Notes on a row of donor spins: exchange parameters from a susceptibility that never settles

1. Model and readings

The system is a set of long, parallel, uncoupled rows of donors in a silicon-like host. It is a model system, and every number in these notes was made for the exercise and rounded as data are. Each donor carries one electron spin S = 1/2. Neighbours in a row are coupled antiferromagnetically:

H = Σ J_i S_i·S_(i+1), J_i > 0.

The spins are dimensionless, so J is an energy. I keep nearest neighbours alone, ignore the row ends, and take the limit of vanishing magnetic field. "ln" is the natural logarithm.

The spacings r are random. I assume that they are independent, that none is smaller than r_min, and that the excess s = r − r_min is distributed as exp(−s/ℓ)/ℓ. I also assume an exchange that decays exponentially with distance:

J(r) = Ω₀ exp[−(r − r_min)/λ].

The unknowns are Ω₀, the exchange at the smallest spacing, and λ, the decay length. The layout of the rows gives a mean spacing d = 16 nm with an error of 0.2 nm, and r_min = 12 nm, which I treat as free of error. So ℓ = d − r_min = 4.00 nm.

The measured quantity is y, the susceptibility times temperature divided by its value for free spins. With χ = ∂(moment)/∂B per spin, this means y = 4k_B T χ/(g²μ_B²). The readings are:

No. | T (K) | y
1 | 5 | 0.472
2 | 1.5 | 0.284
3 | 0.5 | 0.203
4 | 0.15 | 0.146
5 | 0.05 | 0.110

Each y has an independent relative error ε = 2 percent (one standard deviation). On top of that, the whole susceptibility scale has a common calibration error of 3 percent. I treat the temperatures as free of error.

One further reading stays out of the fit: the magnetic specific heat at 0.3 K is 0.0345 k_B per spin, with an error of 0.0015 k_B.

2. What one strong bond does

I need the low-temperature law before I can invert it. Take four neighbouring spins with bonds J₁, J₂, J₃, and let J₂ be much the largest. Spins 2 and 3 then form a singlet |s⟩, separated from their triplet by J₂. The weak part is

V = J₁ S₁·S₂ + J₃ S₃·S₄.

In the singlet the total spin of the pair vanishes, so S₃|s⟩ = −S₂|s⟩. The three states 2S₂^α|s⟩, with α = x, y, z, are normalised and orthogonal, and they span the triplet. First order in V gives zero because ⟨s|S₂|s⟩ = 0. Acting on the singlet,

V|s⟩ = Σ_α (J₁S₁^α − J₃S₄^α) S₂^α|s⟩,

and so second order gives the effective operator

H_eff = −(1/4J₂) Σ_α (J₁S₁^α − J₃S₄^α)².

The squares of single spin components are constants. The cross term is what remains for spins 1 and 4:

H_eff = constant + J′ S₁·S₄, J′ = J₁J₃/(2J₂).

The sign is positive, so the new bond is again antiferromagnetic and the step can be repeated on the shortened chain.

3. The flow of the distribution

Let Ω be the largest bond left at some stage. I write ζ = ln(Ω/J) ≥ 0 for each remaining bond and P(ζ) for the distribution of ζ. The rule becomes

ζ′ = ζ₁ + ζ₃ + ln 2.

I drop the ln 2. This is a premise of the inversion, and I return to its size in section 7.

Lower Ω so that ln(Ω₀/Ω) grows by dg. Three things happen:

(a) Every ζ shrinks by dg, which shifts P and contributes ∂P/∂ζ.
(b) A fraction P(0)dg of the bonds reaches ζ = 0 and is decimated.
(c) Each decimation removes three bonds and creates one, so the number N of bonds obeys dN/dg = −2P(0)N.

For the product NP, the two lost neighbours give −2P(0)P and the new bond gives P(0) times the convolution of P with itself. When I divide by the shrinking N, the loss term cancels:

∂P/∂g = ∂P/∂ζ + P(0) ∫₀^ζ P(t)P(ζ − t) dt.

The new bond is built from three bonds that all disappear, so independent bonds stay independent.

Now I try P = exp(−ζ/Γ)/Γ, with Γ depending on g. The convolution is ζ exp(−ζ/Γ)/Γ², and P(0) = 1/Γ. The right side is therefore P(ζ/Γ² − 1/Γ). The left side is the same expression times dΓ/dg. The trial form solves the equation if dΓ/dg = 1, hence

Γ = Γ₀ + ln(Ω₀/Ω).

In the scaled variable ζ/Γ the distribution is exp(−ζ/Γ) at every stage, and this is the random-singlet fixed point. The width Γ itself grows without bound.

My donor rows start on this solution. From the exchange law, ζ = s/λ at the start, and an exponential distribution of s with mean ℓ gives an exponential distribution of ζ with mean

Γ₀ = ℓ/λ.

For the density n of spins not yet in singlets, the counting rule gives dn/dΓ = −2n/Γ. With n₀ the initial density,

n/n₀ = (Γ₀/Γ)².

4. From the flow to a straight line

At temperature T I stop the decimation at Ω = k_B T. Pairs bound more strongly count as frozen singlets with no moment, and the remaining spins count as free. This sharp cut is the second premise. It gives y = n/n₀, so for k_B T < Ω₀

χ = (g²μ_B²/4k_B T) Γ₀²/[Γ₀ + ln(Ω₀/k_B T)]².

At low temperature χ therefore varies as 1/[T ln²(Ω₀/k_B T)]. For the inversion I take the inverse root:

z ≡ y^(−1/2) = 1 + ln(Ω₀/k_B T)/Γ₀.

This is linear in ln T. With T_r = 0.5 K, the third temperature, as reference and x = ln(T_r/T),

z = a + bx, b = 1/Γ₀, a = 1 + ln(Ω₀/k_B T_r)/Γ₀.

The inversion is then

Γ₀ = 1/b, ln(Ω₀/k_B T_r) = (a − 1)/b.

Geometrically, Ω₀/k_B is the temperature at which the line, continued upwards in temperature, reaches z = 1.

The transformed readings are:

No. | x | z
1 | -2.303 | 1.456
2 | -1.099 | 1.876
3 | 0 | 2.219
4 | 1.204 | 2.617
5 | 2.303 | 3.015

5. The fit and its errors

A small change of y changes z by δz = −z δy/(2y). The error of z_i is therefore σ_i = εz_i/2, and the weight is

w_i = 1/σ_i² = 4y_i/ε².

The hotter points carry more weight because their y is larger. I evaluate the weights at the readings and hold them fixed from here on.

With the sums W₀ = Σw, W_x = Σwx, W_xx = Σwx², W_z = Σwz, W_xz = Σwxz and D = W₀W_xx − W_x², the minimum of X = Σw(z − a − bx)² lies at

b = (W₀W_xz − W_xW_z)/D,
a = (W_xxW_z − W_xW_xz)/D.

The readings give a = 2.230 and b = 0.3347. The minimum is X = 1.45. Five points minus two parameters leave an expectation of 3 for X, so the scatter is no larger than the stated errors allow for.

Both parameters are linear in the z_i:

∂b/∂z_i = w_i(W₀x_i − W_x)/D,
∂a/∂z_i = w_i(W_xx − W_xx_i)/D.

Squaring, multiplying by σ_i² = 1/w_i and summing gives

var b = W₀/D, var a = W_xx/D, cov(a,b) = −W_x/D.

For Γ₀ = 1/b the relative error equals that of b, which is 1.8 percent.

For the energy I treat a slightly more general quantity, since I need it again in section 8:

q_m = (a − m)/b.

The case m = 1 is ln(Ω₀/k_B T_r). From δq_m = (δa − q_m δb)/b follows

var q_m = (W_xx + 2q_mW_x + q_m²W₀)/(Db²).

The covariance of a and b is the middle term. For m = 1 the error from scatter is 0.058, and since q₁ is a logarithm, this is the relative error of Ω₀ to first order.

The calibration error acts differently, because it moves all points together. Suppose every recorded y is too large by a factor 1 + η. Then every z, and with it a and b, is too small by the factor (1 + η)^(−1/2). To first order in η,

Γ₀ comes out too large by ηΓ₀/2,
q_m comes out too small by mηΓ₀/2.

The ratio a/b does not change at all. More readings of the same kind would reduce the scatter part but leave this part as it is. It is independent of the scatter, so I add the two in quadrature:

(σ_Γ/Γ₀)² = var b/b² + (σ_η/2)²,
σ²(q_m) = var q_m + (mΓ₀σ_η/2)².

6. Inferred parameters

Width of the initial distribution:

Γ₀ = 2.99 ± 0.069.

Largest exchange:

q₁ = 3.67 ± 0.073,
Ω₀/k_B = 19.7 K, or Ω₀ = 1.70 meV, with a relative error of 7.3 percent.

The hottest reading lies below Ω₀/k_B, as the formula for χ requires.

The plot below shows the transformed readings z against temperature on a logarithmic axis, together with the fitted line for a = 2.230 and b = 0.3347. The readings follow the line from 0.05 K to 5 K, and its continuation to higher temperature meets z = 1 at Ω₀/k_B = 19.7 K.

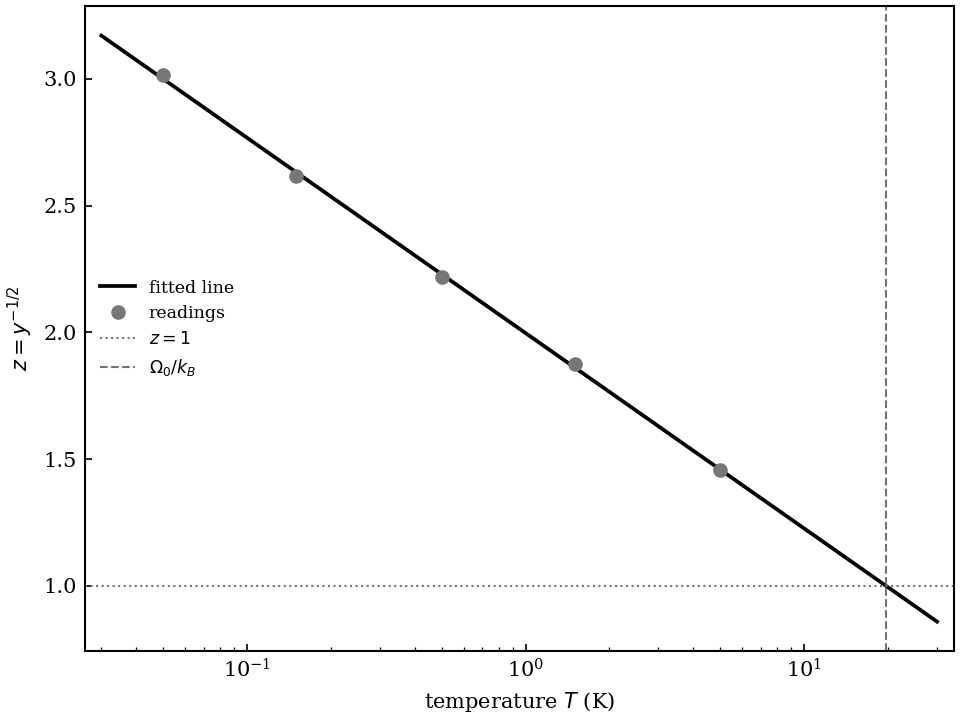

Decay length: λ = ℓ/Γ₀. Here the error of the mean spacing enters through ℓ, which is a difference of two larger lengths. The absolute error of ℓ equals that of d, so

(σ_λ/λ)² = (σ_d/ℓ)² + (σ_Γ/Γ₀)².

This gives λ = 1.34 nm ± 0.074 nm. The spacing term is 5.0 percent and the susceptibility term 2.3 percent. The larger share comes from the layout, so a better value of d would help λ more than a better magnetometer would.

As a check I put Γ₀ and Ω₀ back into the formula for y. All five readings come back to within the relative error ε.

7. What the premises do to these values

The sharp cut. I chose Ω = k_B T. Had I chosen Ω = c k_B T with a constant c, the straight line would be

z = 1 + ln[Ω₀/(c k_B T)]/Γ₀.

The slope is the same, so Γ₀ and λ do not depend on c. The intercept returns Ω₀/c, so the true Ω₀ is c times the value quoted above. The error given for Ω₀ holds for c = 1 and does not include the choice of c.

The dropped ln 2. The mean of ζ₁ + ζ₃ is 2Γ, so the omitted term compares with it as ln 2/(2Γ). With the fitted Γ = Γ₀z this ratio is 0.080 at the hottest reading and 0.039 at the coldest. It falls as 1/Γ. I have not propagated it through the flow, so the quoted Γ₀ and Ω₀ are those of the flow without ln 2.

The perturbation step. It needs neighbours much weaker than the decimated bond. The probability that a given neighbour is weaker than a fraction f of Ω is

∫ P dζ from ln(1/f) to ∞ = f^(1/Γ).

For f = 1/10 and the coldest reading this is 0.77. For any fixed f it tends to 1 as Γ grows, so strong bonds with comparable neighbours become rarer along the flow.

8. Consequences I can test or predict

Specific heat. With the same sharp cut, each free spin holds an entropy k_B ln 2, and a singlet holds none. The entropy per spin is k_B y ln 2. Since Γ falls by d(ln T) when ln T rises,

C = T dS/dT = 2k_B ln 2 · Γ₀²/Γ³ = 2k_B ln 2 · b/z³.

At low temperature C varies as 1/ln³(Ω₀/k_B T). At 0.3 K the fitted line has z = 2.40, and the prediction is C = 0.0335 k_B per spin.

Its error follows from δC/C = δb/b − 3δz/z with δz = δa + xδb. The coefficients are

g_a = −3/z, g_b = 1/b − 3x/z,

and the scatter part of the relative variance is g_a² var a + g_b² var b + 2g_ag_b cov(a,b). Under the calibration factor, b/z³ changes by (1 + η)^(−1/2 + 3/2) = 1 + η, so the calibration error enters C in full. Together I find an error of 0.0011 k_B. The reading that I kept aside is 0.0345 k_B. The difference from the prediction is smaller than the combined error, so the specific heat agrees with the parameters taken from the susceptibility.

Length and energy. When the density has fallen to n, the mean distance between remaining spins is L = d n₀/n = d(Γ/Γ₀)². Solved for the energy scale E = Ω,

ln(Ω₀/E) = Γ₀[(L/d)^(1/2) − 1].

So ln(1/E) grows as L^(1/2), in place of a power law between E and L. With m = (L/d)^(1/2) this reads ln(E/k_B T_r) = q_m, and the error formula of section 5 applies as it stands. For m = 5, that is L = 400 nm, I get

E/k_B = 1.27 × 10⁻⁴ K,

with an error of 0.28 in the logarithm. One standard deviation is a factor of 1.32, while for Ω₀ it is a factor of 1.08. The extrapolation to long distances costs accuracy because the error of Γ₀ is multiplied and then exponentiated.

Mean correlations. While Γ grows by dΓ, the number of singlets formed per original spin is (Γ₀²/Γ²)(dΓ/Γ). Integrated from Γ₀ to infinity this is 1/2, so every spin ends in a pair. I take as a premise that at large Γ the singlet lengths R, in units of d, scale with the mean distance, with a distribution f(R/Γ²)/Γ² that falls off rapidly. The number of singlets of length R per spin is then

∫ Γ₀² Γ^(−5) f(R/Γ²) dΓ = (Γ₀²/2R²) ∫ u f(u) du for large R,

with u = R/Γ². Two spins in one singlet have S_i·S_j = −3/4, and to leading order other pairs contribute zero. The correlation averaged over the row therefore decays in magnitude as 1/R². The average is carried by the few pairs that share a long singlet.